# Down-area loss needed to reach a target step

## Statement

A patterned surface has two levels. The up areas cover a fraction $\rho$ of it, the pattern density, with $0<\rho<1$. The down areas, or trench floors, cover the rest. Let $U(t)$ and $D(t)$ be the thicknesses removed from the two levels since the start of polishing at $t=0$, both counted positive. A step of initial height $h_0$ then has the height

$$h=h_0-U+D. \tag{1}$$

The premises are the following.

1. Both levels consist of the same material throughout the polish. Each recedes at the Preston rate $k_PVp$, where $p$ is the local pressure and the coefficient $k_P$ and sliding speed $V$ are constant. The side walls are not attacked, so $\rho$ is constant.
2. The density is uniform over the region in which the pad balances its load, whose size is the planarisation length. The area average of the pressure over this region equals the constant applied pressure $P$. The blanket removal rate is $K=k_PVP$.
3. While the step exceeds a contact height $h_c$, the down areas carry no load.
4. Below $h_c$ the step decays exponentially with a time constant $\tau$, and $dh/dt$ is continuous at $h_c$.

**Result.** The removals obey the load balance

$$\rho U+(1-\rho)D=Kt. \tag{2}$$

For $h_0>h_c$, the down-area loss on reaching a target step $h_f$ with $0<h_f\le h_c$ is

$$D=\rho\left[h_c\ln\frac{h_c}{h_f}-h_c+h_f\right], \tag{3}$$

and the polishing time is

$$t_f=\frac{\rho}{K}\left[h_0-h_c+h_c\ln\frac{h_c}{h_f}\right]. \tag{4}$$

At given $\rho$, $h_c$ and $h_f$, the loss is independent of the initial step $h_0$ and of the blanket rate $K$. A target between $h_c$ and $h_0$ is reached with $D=0$.

The smallest model with this behaviour has two sites, one up and one down, each pressed by a linear spring. In that model premises 3 and 4 follow from the spring law, with $h_c=P/(\rho\kappa)$ for a stiffness $\kappa$ per unit area.

## Proof from the load balance

Let $p_u$ and $p_d$ be the pressures on the up and down areas. Premise 2 reads

$$\rho p_u+(1-\rho)p_d=P. \tag{5}$$

Multiplying by $k_PV$ turns the pressures into removal rates, and integrating from $t=0$ gives Eq. (2). Eliminating $U$ between Eqs. (1) and (2) gives

$$D=Kt-\rho\,(h_0-h). \tag{6}$$

The loss is therefore known once the time needed to reach the step $h$ is known.

For $h>h_c$, premise 3 puts the whole load on the up areas, so $p_u=P/\rho$. The step falls linearly, $dh/dt=-K/\rho$, and $D$ stays zero. The contact height is reached at

$$t_c=\frac{\rho\,(h_0-h_c)}{K}. \tag{7}$$

After that, $h=h_c\exp[-(t-t_c)/\tau]$, so the target is reached at $t_f=t_c+\tau\ln(h_c/h_f)$. When this time is inserted in Eq. (6), the term $\rho h_0$ in $Kt_c$ cancels the term $-\rho h_0$, leaving

$$D=K\tau\ln\frac{h_c}{h_f}-\rho\,(h_c-h_f). \tag{8}$$

The slope of $h(t)$ is $-K/\rho$ just before contact and $-h_c/\tau$ just after it. Continuity of the slope requires

$$\tau=\frac{\rho h_c}{K}. \tag{9}$$

With this time constant, Eq. (8) becomes Eq. (3) and $t_f$ becomes Eq. (4).

## The two-site model

### Pressures

A step needs two heights, so two sites are the fewest that can carry one. Give the up site the area fraction $\rho$ and the height $z_u$, and the down site the fraction $1-\rho$ and the height $z_d$. Heights increase towards the pad and are measured from the initial trench floor:

$$z_u=h_0-U,\qquad z_d=-D,\qquad h=z_u-z_d.$$

The pad consists of two independent, massless springs on a common rigid backing that translates without tilting. Each spring has the stiffness $\kappa$ per unit area and can push but cannot pull. If $w$ is the height at which the tips of the unloaded springs would lie, the pressures are

$$p_i=\kappa\,\max(z_i-w,\,0),\qquad i=u,d. \tag{10}$$

Premises 1 and 2 are kept, and Eq. (10) replaces premises 3 and 4. At each instant the backing takes the position that satisfies Eq. (5). The total load falls strictly with rising $w$ as long as a spring is compressed, so this position is unique.

Define the mean pad compression and the mean surface height,

$$\delta=\frac{P}{\kappa},\qquad \bar z=\rho z_u+(1-\rho)z_d.$$

When both springs touch, Eq. (5) gives $w=\bar z-\delta$. Since $z_u-\bar z=(1-\rho)h$ and $z_d-\bar z=-\rho h$, the pressures are

$$p_u=P+\kappa(1-\rho)h,\qquad p_d=P-\kappa\rho h. \tag{11}$$

This solution is admissible while $p_d\ge0$, that is, for steps up to

$$h_c=\frac{P}{\rho\kappa}=\frac{\delta}{\rho}. \tag{12}$$

For a larger step the up spring carries the load alone, with $p_u=P/\rho$ and $w=z_u-h_c$. Then $z_d-w=h_c-h$ is negative, which confirms that the down spring is clear of the surface. Premise 3 is thus a property of the model. At $h=h_c$, Eq. (11) gives $p_u=P/\rho$ and $p_d=0$, so both pressures are continuous at contact.

### Motion

For $h_0>h_c$ the first stage lasts for the time $t_c$ of Eq. (7) and ends with $z_u=h_c$ and $z_d=0$. This state contains no trace of $h_0$, and the rest of the motion is determined by it.

Let $s=t-t_c$ be the time since contact, and introduce the column vectors $\mathbf z=(z_u,z_d)^{\mathsf T}$ and $\mathbf 1=(1,1)^{\mathsf T}$. Preston's law with the pressures of Eq. (11) is the linear system

$$\frac{d\mathbf z}{ds}=-K\,\mathbf 1-\frac{1}{\tau}\,Q\,\mathbf z,\qquad Q=\begin{pmatrix}1-\rho&-(1-\rho)\\-\rho&\rho\end{pmatrix}, \tag{13}$$

in which the time constant is

$$\tau=\frac{1}{k_PV\kappa}=\frac{\delta}{K}. \tag{14}$$

The matrix $Q$ has two eigenvectors. The vector $\mathbf 1$ has eigenvalue 0 and describes a shift of the whole surface. The vector $\mathbf v=(1-\rho,\,-\rho)^{\mathsf T}$ has eigenvalue 1 and describes a step at fixed mean height. In this basis $\mathbf z=\bar z\,\mathbf 1+h\,\mathbf v$, and Eq. (13) separates into

$$\frac{d\bar z}{ds}=-K,\qquad \frac{dh}{ds}=-\frac{h}{\tau}. \tag{15}$$

The initial values are $\bar z=\rho h_c$ and $h=h_c$. Hence $\bar z=\rho h_c-Ks$ and $h=h_c\,e^{-s/\tau}$. The step stays below $h_c$ for $s>0$, so both springs remain in contact. Returning to the removals gives the closed solution

$$U=h_0-h_c+Ks+(1-\rho)\,h_c\left(1-e^{-s/\tau}\right), \tag{16}$$

$$D=Ks-\rho h_c\left(1-e^{-s/\tau}\right). \tag{17}$$

The first term of Eq. (17) is the descent of the mean surface. The second is the rise of the trench floor relative to that mean as the step shrinks.

The target is reached at $s=\tau\ln(h_c/h_f)$. With $K\tau=\rho h_c=\delta$, Eq. (17) then becomes

$$D=\delta\,(x-1-\ln x),\qquad x=\frac{h_f}{h_c}. \tag{18}$$

## Comparison with the general statement

Substituting $\delta=\rho h_c$ in Eq. (18) reproduces Eq. (3) term by term. The two modes of Eq. (15) correspond to the two ingredients of the general proof. The uniform descent of the mean height is the load balance, Eq. (2), and the decay of the step mode is the exponential law of premise 4. Equations (12) and (14) together give $\tau=\rho h_c/K$, which the general proof obtained from continuity of the slope.

The converse also holds. Under premises 1 to 4, the step below contact obeys $k_PV(p_u-p_d)=h/\tau$. With Eq. (9) this is

$$p_u-p_d=\frac{P}{\rho h_c}\,h.$$

Solving this relation together with Eq. (5) gives Eq. (11) with $\kappa=P/(\rho h_c)$. Any process that satisfies the four premises therefore has the same $U(t)$ and $D(t)$ as a two-site model of that stiffness.

The independence of $h_0$ needs less than the spring law. Suppose that the pressures are any functions of $h$ with $p_u>p_d$. Dividing $dD/dt=k_PVp_d$ by $-dh/dt=k_PV(p_u-p_d)$ gives

$$D=\int_{h_f}^{h_0}\frac{p_d}{p_u-p_d}\,dh. \tag{19}$$

By premise 3 the integrand vanishes above $h_c$, so every $h_0>h_c$ gives the same integral. The spring law fixes the integrand below contact as $\rho\,(h_c/h-1)$, and its integral from $h_f$ to $h_c$ is Eq. (3).

If instead $h_f<h_0<h_c$, both springs touch from the start. The time is then $t_f=\tau\ln(h_0/h_f)$, and Eq. (19) gives

$$D=\rho\left[h_c\ln\frac{h_0}{h_f}-h_0+h_f\right]. \tag{20}$$

This loss depends on $h_0$. It is smaller than that of Eq. (3), because the positive integrand is taken over a shorter interval.

## Numerical example

Consider a model dielectric film under a soft pad with a contact height of 300 nm at a pattern density of 0.5. The initial step is 750 nm and the target is 30 nm. Assume an applied pressure of 30 kPa and a blanket rate of 3 nm/s. The stiffness, pressures and times below rest on these assumed values and belong to the model, while the removals follow from the heights and the density.

The mean compression is $\delta$ = 150 nm, the stiffness is $\kappa$ = 0.200 kPa/nm, and the time constant is $\tau$ = 50.0 s. During the first stage the up site bears 60 kPa, and contact occurs after 75.0 s. The second stage takes a further 115.1 s. At its end the pressures are 33 kPa on the up site and 27 kPa on the down site.

Equations (16) and (17) give $U$ = 930.4 nm and $D$ = 210.4 nm. Their area-weighted mean is 570.4 nm, equal to $Kt_f$ as Eq. (2) requires. The table compares the two-site solution with the general formula for four targets.

| $h_f$ (nm) | $t_f$ (s) | $U$, Eq. (16) (nm) | $D$, Eq. (17) (nm) | $D$, Eq. (3) (nm) |
|---|---|---|---|---|
| 150 | 109.7 | 629.0 | 29.0 | 29.0 |
| 75 | 144.3 | 770.4 | 95.4 | 95.4 |
| 30 | 190.1 | 930.4 | 210.4 | 210.4 |
| 3 | 305.3 | 1289.3 | 542.3 | 542.3 |

In the next table the target stays at 30 nm and the initial step varies. The loss is obtained by numerical integration of Eq. (19) with the two-site pressures, and $U$ follows from Eq. (1).

| $h_0$ (nm) | $t_f$ (s) | $U$ (nm) | $D$ (nm) |
|---|---|---|---|
| 200 | 94.9 | 369.6 | 199.6 |
| 450 | 140.1 | 630.4 | 210.4 |
| 750 | 190.1 | 930.4 | 210.4 |
| 1200 | 265.1 | 1380.4 | 210.4 |

The first row starts below the contact height and agrees with Eq. (20). The other three start above it and share one loss: additional initial height lengthens the polish and adds to $U$, with $D$ unchanged.

## Consequences

**Cost of a tighter target.** As $x\to1$, Eq. (18) behaves as $\delta(1-x)^2/2$, so the loss begins quadratically at contact. As $x\to0$ it diverges logarithmically, so no finite loss produces a zero step. Reducing a step from $h\le h_c$ to $h/10$ costs

$$\Delta D=\delta\ln 10-\tfrac{9}{10}\,\rho h.$$

In the example, going from 30 nm to 3 nm costs 331.9 nm. The cost of each further tenfold reduction approaches $\delta\ln10$ = 345.4 nm from below.

**Smallest step within an allowance.** The loss grows monotonically as $x$ falls from 1, so an allowed loss $D_{\max}$ defines a smallest attainable step. Equation (18) can be rearranged to $-x\,e^{-x}=-e^{-1-D/\delta}$. Since $-1\le -x<0$, the principal branch $W_0$ of the Lambert function applies:

$$h_{\min}=-h_c\,W_0\!\left(-e^{-1-D_{\max}/\delta}\right). \tag{21}$$

An allowance of 100 nm permits a step of 72.0 nm in the example.

**Stiffness and density.** For $h_f<h_c<h_0$, Eqs. (12) and (18) give $D=\delta\ln[\delta/(\rho h_f)]-\delta+\rho h_f$. At a fixed target,

$$\left(\frac{\partial D}{\partial\delta}\right)_{\rho}=\ln\frac{h_c}{h_f}>0,\qquad \left(\frac{\partial D}{\partial\rho}\right)_{\delta}=-(h_c-h_f)<0.$$

A softer pad or a higher pressure increases $\delta$ and hence the loss. Doubling the stiffness in the example lowers the loss to 60.7 nm.

Equation (3) is proportional to $\rho$ at fixed $h_c$. For one spring pad at one pressure, however, $\delta$ is fixed and $h_c$ varies as $1/\rho$, so the loss falls with density. Take two further patterns, each polished separately to the same target with the pad, pressure and initial step of the example. At a density of 0.25 the contact height is 600 nm and the loss is 306.9 nm. At a density of 0.75 they are 200 nm and 157.1 nm.

The loss stays at zero for targets above $h_c=\delta/\rho$, sets in gradually below it, and approaches a growth of $\delta\ln10$ = 345.4 nm for each tenfold reduction of the step, whatever the density. The figure shows this by plotting $D$ from Eq. (18) against the target $h_f$ for the three densities, with $\delta$ = 150 nm and $h_0$ = 750 nm held fixed. On the logarithmic axis a higher density only shifts the curve towards smaller steps, so the denser pattern reaches a smaller step within the allowance of 100 nm.

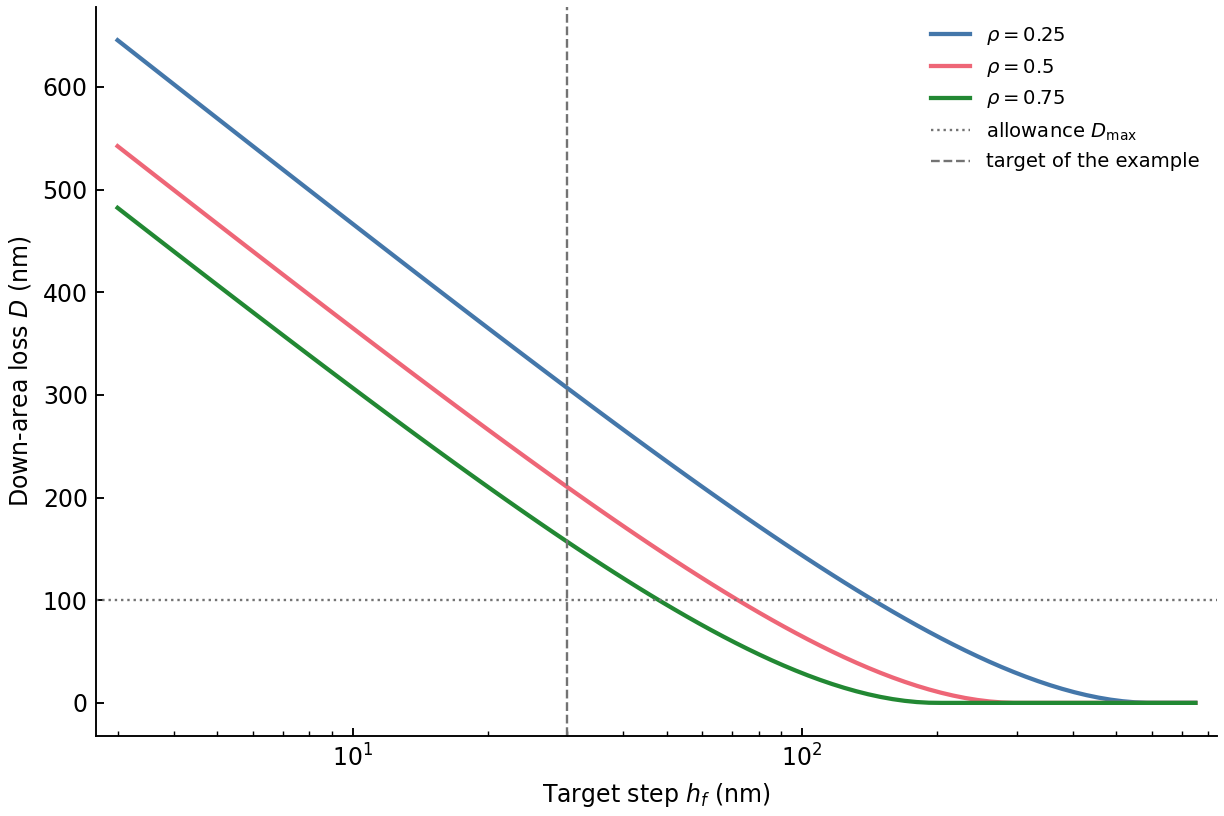

